# The permanent incubation delay of autocatalytic film growth

## Model and conventions

A precursor gas deposits a solid on a substrate of another material. The coverage $\theta(t)$ is the fraction of the substrate area that carries deposit at time $t$. The mean thickness $h(t)$ is the deposited volume divided by the whole substrate area, bare parts included. Three premises define the model.

1. **Start and conditions.** The precursor is admitted at $t=0$ to a bare surface. The temperature and the precursor pressure at the surface stay fixed from then on, and the coefficients $k_1$, $k_2$ and $G$ below are constants.
2. **Covering.** Bare area becomes covered at the rate $k_1+k_2\theta$ per unit of bare area, and covered area stays covered. The constant $k_1>0$ describes nucleation on the substrate. The term $k_2\theta$, with $k_2>0$, describes autocatalysis: deposit already present promotes further covering, in proportion to the coverage of the surface as a whole.
3. **Thickening.** Covered area thickens at the rate $G>0$, starting from zero thickness. Bare area does not thicken.

These premises give

$$\frac{d\theta}{dt}=(k_1+k_2\theta)(1-\theta),\qquad \frac{dh}{dt}=G\theta,\qquad \theta(0)=h(0)=0. \tag{1}$$

Both $k_1$ and $k_2$ are inverse times, and $G$ is a length per time. We abbreviate

$$K=k_1+k_2,\qquad r=\frac{k_2}{k_1}.$$

## Problem 1. The coverage

Find $\theta(t)$, and find the moment at which covering is fastest.

> **Predict.** The first factor in the covering rate rises with $\theta$ and the second falls. Must the rate pass through a maximum after the start?

**Solution.** Separate the variables and use the partial fractions

$$\frac{1}{(k_1+k_2\theta)(1-\theta)}=\frac1K\left[\frac{k_2}{k_1+k_2\theta}+\frac{1}{1-\theta}\right].$$

Integration from the bare surface gives the time needed to reach a coverage $\theta$:

$$t=\frac1K\ln\frac{1+r\theta}{1-\theta}. \tag{2}$$

The right side rises from zero to infinity as $\theta$ goes from 0 to 1, so each time belongs to one coverage below 1. Solving for it,

$$\theta=\frac{e^{Kt}-1}{e^{Kt}+r},\qquad 1-\theta=\frac{1+r}{e^{Kt}+r}. \tag{3}$$

At late times the bare fraction decays exponentially, with the rate constant $K$.

As a function of $\theta$, the covering rate is a downward parabola with zeros at $-1/r$ and 1. Its vertex lies midway between them, at $\theta^*=(1-1/r)/2$. For $r>1$ this coverage is positive, and Eq. (2) shows that it is reached at $t^*=(\ln r)/K$. The curve $\theta(t)$ is then S-shaped. For $r\le1$ the rate is largest at the start and falls from there, so a later maximum requires $k_2>k_1$.

## Problem 2. The thickness

Define the lag $D(t)=t-h(t)/G$. It is the time by which the film trails a reference film that is fully covered from $t=0$ and has the thickness $Gt$. Find $D$ and $h$ in terms of the coverage, and find how $h$ begins.

> **Predict.** The lag grows at a rate that also appears as a factor in Eq. (1). Which change of variable removes that factor?

**Solution.** The definition and Eq. (1) give $dD/dt=1-\theta$. The coverage increases monotonically, so it can replace time as the variable. Dividing by $d\theta/dt$ cancels the bare fraction:

$$\frac{dD}{d\theta}=\frac{1}{k_1+k_2\theta}.$$

With $D=0$ at $\theta=0$, the integral is

$$D=\frac{1}{k_2}\ln(1+r\theta). \tag{4}$$

Inserting Eqs. (2) and (4) in $h=G(t-D)$ gives the mean thickness at which a chosen coverage is reached:

$$h=G\left[\frac1K\ln\frac{1+r\theta}{1-\theta}-\frac1{k_2}\ln(1+r\theta)\right]. \tag{5}$$

At $t=0$, Eq. (1) gives $dh/dt=0$ and $d^2h/dt^2=Gk_1$. The thickness therefore begins as $h=\tfrac12Gk_1t^2+O(t^3)$. It is positive at every $t>0$, and its leading term does not contain $k_2$.

## Problem 3. The late thickness line

Show that $h(t)$ approaches a straight line. Find the line's intercept on the time axis, and bound the distance between the curve and the line.

> **Predict.** At late times the film grows at the same rate as the reference film. Does its lag shrink to zero, level off, or grow without limit?

**Solution.** As $\theta\to1$, the lag in Eq. (4) rises to a finite limit, the incubation delay

$$\boxed{t_0=\frac{1}{k_2}\ln\left(1+\frac{k_2}{k_1}\right)} \tag{6}$$

To follow the approach, use Eq. (3) to write

$$1+r\theta=\frac{1+r}{1+re^{-Kt}}.$$

The logarithm in Eq. (4) then splits into a constant and a decaying part, and $h=G(t-D)$ becomes

$$h(t)=G(t-t_0)+\varepsilon(t),\qquad \varepsilon(t)=\frac{G}{k_2}\ln\left(1+re^{-Kt}\right). \tag{7}$$

Since $0<\ln(1+x)<x$ for $x>0$, the remainder obeys

$$0<\varepsilon(t)<\frac{G}{k_1}e^{-Kt}. \tag{8}$$

The curve thus approaches the line $G(t-t_0)$ from above, and the line crosses the time axis at $t_0$.

> **Predict.** Can a longer deposition recover the missing thickness?

To gain on the reference film, the film would have to grow faster than $G$, which by Eq. (1) would need $\theta>1$. The deficit $Gt-h=GD$ instead increases monotonically to $Gt_0$. In this sense the delay is permanent. A longer run reduces the relative deficit $D/t$, which tends to zero as $t_0/t$, while the absolute deficit remains.

## Problem 4. Extrapolating too early

The tangent to the curve $h(t)$ at a finite time $t>0$ is extended back to the time axis. Compare its intercept $t_a$, the apparent delay, with $t_0$.

> **Predict.** The tangent is less steep than the late line. Is the apparent delay too short or too long?

**Solution.** The tangent passes through the point $(t,h)$ with slope $G\theta$, so

$$t_a=t-\frac{h}{G\theta}=\frac{D-t(1-\theta)}{\theta}. \tag{9}$$

Differentiate the first form and use $dh/dt=G\theta$. Two terms cancel, leaving

$$\frac{dt_a}{dt}=\frac{h}{G\theta^2}\frac{d\theta}{dt}>0.$$

In the second form, $t(1-\theta)\to0$ by Eq. (3), while $D\to t_0$ and $\theta\to1$. The apparent delay therefore rises toward $t_0$ from below. A tangent drawn at any finite time underestimates both the delay and the final growth rate.

## Problem 5. Which constant controls the delay?

Find the limits of $t_0$ for weak and strong autocatalysis. Then find its sensitivity to each rate constant, and the time saved when $k_1$ is multiplied by a factor $f>1$.

> **Predict.** Does doubling the nucleation constant $k_1$ halve the delay?

**Solution.** Write Eq. (6) as

$$t_0=\frac1{k_1}\,\frac{\ln(1+r)}{r}.$$

The second factor is below 1 and tends to 1 as $r\to0$. Without autocatalysis the delay is thus $1/k_1$, and any $k_2>0$ shortens it. In the opposite limit $r\to\infty$, the difference $k_2t_0-\ln r$ tends to zero. The time scale is then $1/k_2$, and $k_1$ enters through a logarithm.

For the sensitivities, define

$$s(r)=\frac{d\ln[\ln(1+r)]}{d\ln r}=\frac{r}{(1+r)\ln(1+r)}.$$

Differentiating $\ln t_0=\ln[\ln(1+r)]-\ln k_2$, with $\ln r=\ln k_2-\ln k_1$, gives

$$\frac{\partial\ln t_0}{\partial\ln k_1}=-s,\qquad \frac{\partial\ln t_0}{\partial\ln k_2}=-(1-s). \tag{10}$$

The function $s$ tends to 1 as $r\to0$ and to 0 as $r\to\infty$. It falls monotonically between these limits, because

$$\frac{d}{dr}\frac1s=\frac{r-\ln(1+r)}{r^2}>0.$$

Raising either constant therefore shortens the delay, and control passes from $k_1$ to $k_2$ as $r$ grows. Since $s<1$, doubling $k_1$ leaves more than half of the delay.

Replacing $k_1$ by $fk_1$ replaces $r$ by $r/f$. The time saved is

$$\Delta t_0=\frac1{k_2}\ln\frac{f(1+r)}{f+r}<\frac{\ln f}{k_2}, \tag{11}$$

where the inequality follows from $1+r<f+r$.

If $k_1$, $k_2$ and $G$ are all multiplied by one common factor, $r$ is unchanged and $t_0$ is divided by that factor. The deficit $Gt_0$ stays the same, so speeding up all three processes alike does not remove it.

## Problem 6. The roughness left by the delay

Add a fourth premise: the film consists of narrow vertical columns, each growing at the rate $G$ from the moment $\tau$ at which its base is covered, and no material moves between columns. Define the roughness $w$ as the standard deviation of the column height over the whole substrate. Find the mean of $\tau$ and the late limit $w_\infty$.

> **Predict.** When $k_1$ is lowered toward zero at fixed $k_2$ and $G$, the delay grows without limit. Does the late roughness do the same?

**Solution.** The fraction of the area with $\tau\le t$ is $\theta(t)$, so $d\theta/dt$ is the probability density of $\tau$. Angle brackets denote averages with this density. Integrate by parts; the boundary terms vanish because $1-\theta$ decays exponentially:

$$\langle\tau\rangle=\int_0^\infty(1-\theta)\,dt=t_0,\qquad \langle\tau^2\rangle=2\int_0^\infty t\,(1-\theta)\,dt.$$

The first integral is the final lag of Problem 3. The incubation delay is therefore the mean time that a point of the substrate waits to be covered.

In the second integral, insert Eq. (3), put $u=Kt$ and integrate by parts once more:

$$\langle\tau^2\rangle=\frac{2(1+r)}{K^2}\int_0^\infty\frac{u\,du}{e^u+r}=\frac{2}{k_2K}\int_0^\infty\ln\left(1+re^{-u}\right)du.$$

The substitution $x=re^{-u}$ turns the last integral into

$$J(r)=\int_0^r\frac{\ln(1+x)}{x}\,dx=-\mathrm{Li}_2(-r),$$

where $\mathrm{Li}_2$ is the dilogarithm.

A column has the height $Gt-G\min(\tau,t)$. The first term is common to all columns, so as $t\to\infty$ the roughness tends to $G$ times the standard deviation of $\tau$. With $k_2/K=r/(1+r)$,

$$w_\infty=G\sqrt{\langle\tau^2\rangle-t_0^2}=\frac{G}{k_2}\sqrt{\frac{2rJ(r)}{1+r}-\ln^2(1+r)}. \tag{12}$$

For large $r$, use the inversion formula of the dilogarithm, valid for $r>0$:

$$J(r)+J(1/r)=\frac{\pi^2}{6}+\frac12\ln^2r.$$

As $r\to\infty$, the term $J(1/r)$ vanishes and the squared logarithms under the root in Eq. (12) cancel. What remains under the root is $\pi^2/3$, so

$$w_\infty\to\frac{\pi G}{\sqrt3\,k_2}. \tag{13}$$

The roughness stays finite. Ever slower nucleation postpones the mean covering time without limit, but the spread of the covering times tends to a value set by $k_2$.

## Problem 7. Separating the two constants

Suppose that $G$ and $t_0$ are known from the late line. Do they determine $k_1$ and $k_2$? Show what is gained from one further reading, in which the thickness $h_m$ and the coverage $\theta_m$, with $0<\theta_m<1$, are taken at a time $t_m$.

**Solution.** For any $r>0$, the pair

$$k_2=\frac{\ln(1+r)}{t_0},\qquad k_1=\frac{k_2}{r} \tag{14}$$

satisfies Eq. (6). A whole family of rate constants thus shares one late line.

> **Predict.** The further reading gives the lag $D_m=t_m-h_m/G$. Which combination of $D_m$ and $t_0$ is free of the prefactor $1/k_2$?

Dividing Eq. (4) by Eq. (6) gives

$$q=\frac{D_m}{t_0}=\frac{\ln(1+r\theta_m)}{\ln(1+r)}.$$

At fixed $\theta_m$, this ratio tends to $\theta_m$ as $r\to0$ and to 1 as $r\to\infty$. Its logarithmic derivative is

$$\frac{d\ln q}{d\ln r}=s(r\theta_m)-s(r),$$

which is positive because $s$ is a falling function. A reading with $\theta_m<q<1$ therefore fixes a single $r$, and Eq. (14) then gives both constants. A reading outside that interval contradicts premises 1 to 3.

## Problem 8. Aluminium from an alane precursor on TiN

Model the deposition of aluminium from an alane precursor on a TiN layer by the four premises. Here $k_1$ describes the nucleation of aluminium on bare TiN, $k_2$ the further covering promoted by aluminium already present, and $G$ the growth of aluminium on aluminium. Take the assumed values $k_1$ = 0.002 s⁻¹, $k_2$ = 0.2 s⁻¹ and $G$ = 2 nm/s. All numbers that follow belong to this model and are not measured properties of the materials.

(a) Find the delay and the permanent thickness deficit.

(b) Call the film closed when its coverage reaches 0.99. Find the time and the mean thickness at closure.

(c) Find the deposition time for a target thickness $H$ = 200 nm, and the thickness obtained if the time is set to $H/G$.

(d) Find the apparent delay from the tangent at half coverage.

(e) Find the late roughness.

> **Predict.** The two time scales are $1/k_1$ = 500 s and $1/k_2$ = 5 s. To which of them does the delay lie closer?

**Solution.** (a) The ratio of the constants is $r$ = 100, and their sum is $K$ = 0.202 s⁻¹. Equation (6) gives $t_0$ = 23.1 s, which lies between the two time scales and closer to $1/k_2$. The permanent deficit is $Gt_0$ = 46.2 nm. By Eq. (7), the film already has a mean thickness of 6.65 nm at $t=t_0$, where the late line passes through zero.

(b) Equation (2) places closure at 45.6 s. By Eq. (5), the mean thickness is then 45.1 nm.

(c) The late line reaches the target at

$$t_H=\frac HG+t_0,$$

which is 123.1 s. By Eq. (8), the model film at that time exceeds the target by less than 1.6 × 10⁻⁸ nm. If the run is stopped at $H/G$ = 100 s, Eq. (7) gives 154 nm, a shortfall of 23.1%.

(d) By Eq. (2), half coverage is reached at $\ln(2+r)/K$ = 22.9 s, when the mean thickness is 6.47 nm. Equation (9) then gives $t_a$ = 16.4 s, which is 71.2% of the delay.

The thickness curve bends upward until it runs parallel to the reference film $Gt$, and the gap between them levels off at 46.2 nm instead of closing. The figure shows Eq. (7) for $k_1$ = 0.002 s⁻¹, $k_2$ = 0.2 s⁻¹ and $G$ = 2 nm/s, together with the late line and the tangent at half coverage, both drawn as zero before their intercepts. The curve approaches the late line from above, while the tangent has only half the final slope and meets the time axis at $t_a$, ahead of $t_0$.

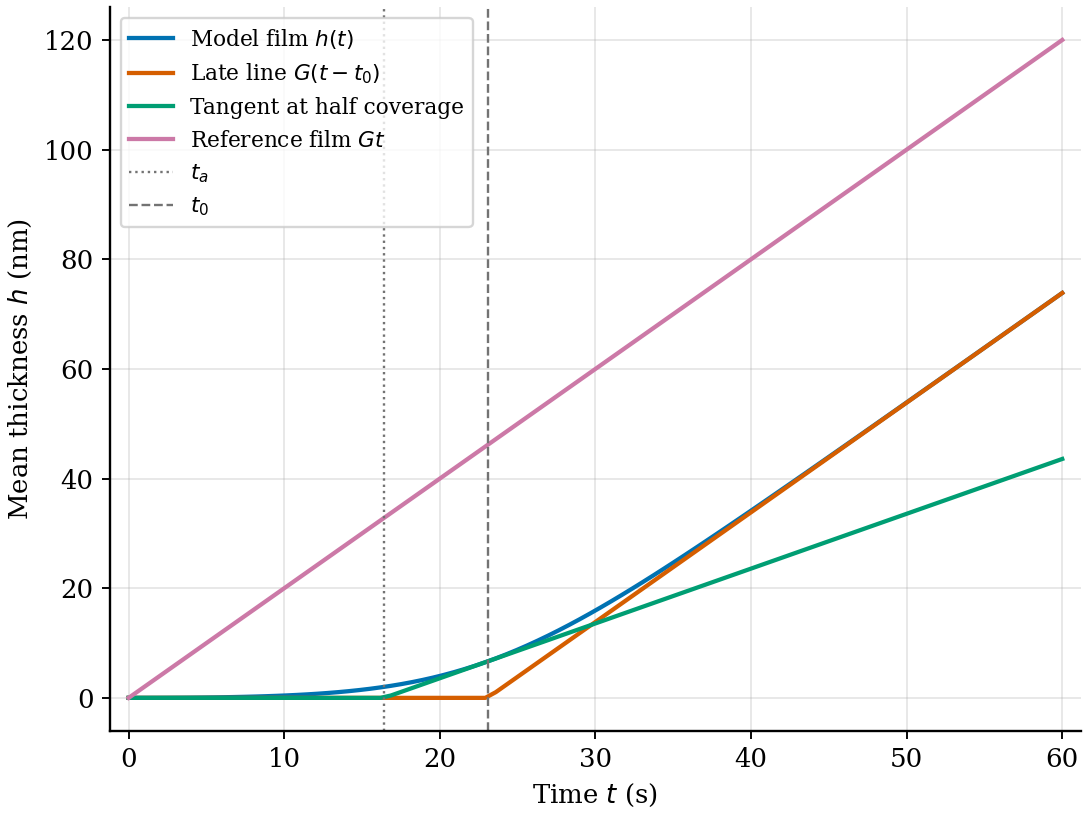

(e) The integral is $J(r)$ = 12.2, and Eq. (12) gives $w_\infty$ = 17.1 nm. This is below the value of 18.1 nm that Eq. (13) gives in the limit of vanishing $k_1$.

## Problem 9. Two ways to shorten the delay on TiN

Compare two assumed changes to the model of Problem 8, both at unchanged $G$. In the first, a pretreatment of the TiN multiplies $k_1$ by 10. In the second, a change of process multiplies $k_2$ by 2. For each, find the delay, the thickness at closure and the late roughness.

> **Predict.** Will the change that gives the shorter delay also give the smoother aluminium film?

**Solution.** At the starting point, Eq. (10) gives a logarithmic sensitivity of magnitude 0.215 to $k_1$ and 0.785 to $k_2$. For equal small relative changes, $k_2$ is thus the more effective constant. For the finite changes posed here, insert the new constants in Eqs. (5), (6) and (12):

| Case | $r$ | $t_0$ (s) | Deficit $Gt_0$ (nm) | Thickness at closure (nm) | $w_\infty$ (nm) |
|---|---|---|---|---|---|
| Starting model | 100 | 23.1 | 46.2 | 45.1 | 17.1 |
| $k_1$ raised | 10 | 12.0 | 24.0 | 39.7 | 13.7 |
| $k_2$ raised | 200 | 13.3 | 26.5 | 22.8 | 8.76 |

The pretreatment saves 11.1 s, below the ceiling of 11.5 s set by Eq. (11). Raising $k_2$ saves 9.82 s. Of the two changes, the pretreatment gives the shorter delay, while the larger $k_2$ gives the smoother film and closure at a smaller thickness. The delay alone therefore does not rank these films by roughness.

The three late lines share the slope $G$, so their separations persist. In the model, the aluminium film on pretreated TiN ends up 22.2 nm thicker than the film on untreated TiN after the same long deposition time, and it still trails the reference film by 24.0 nm.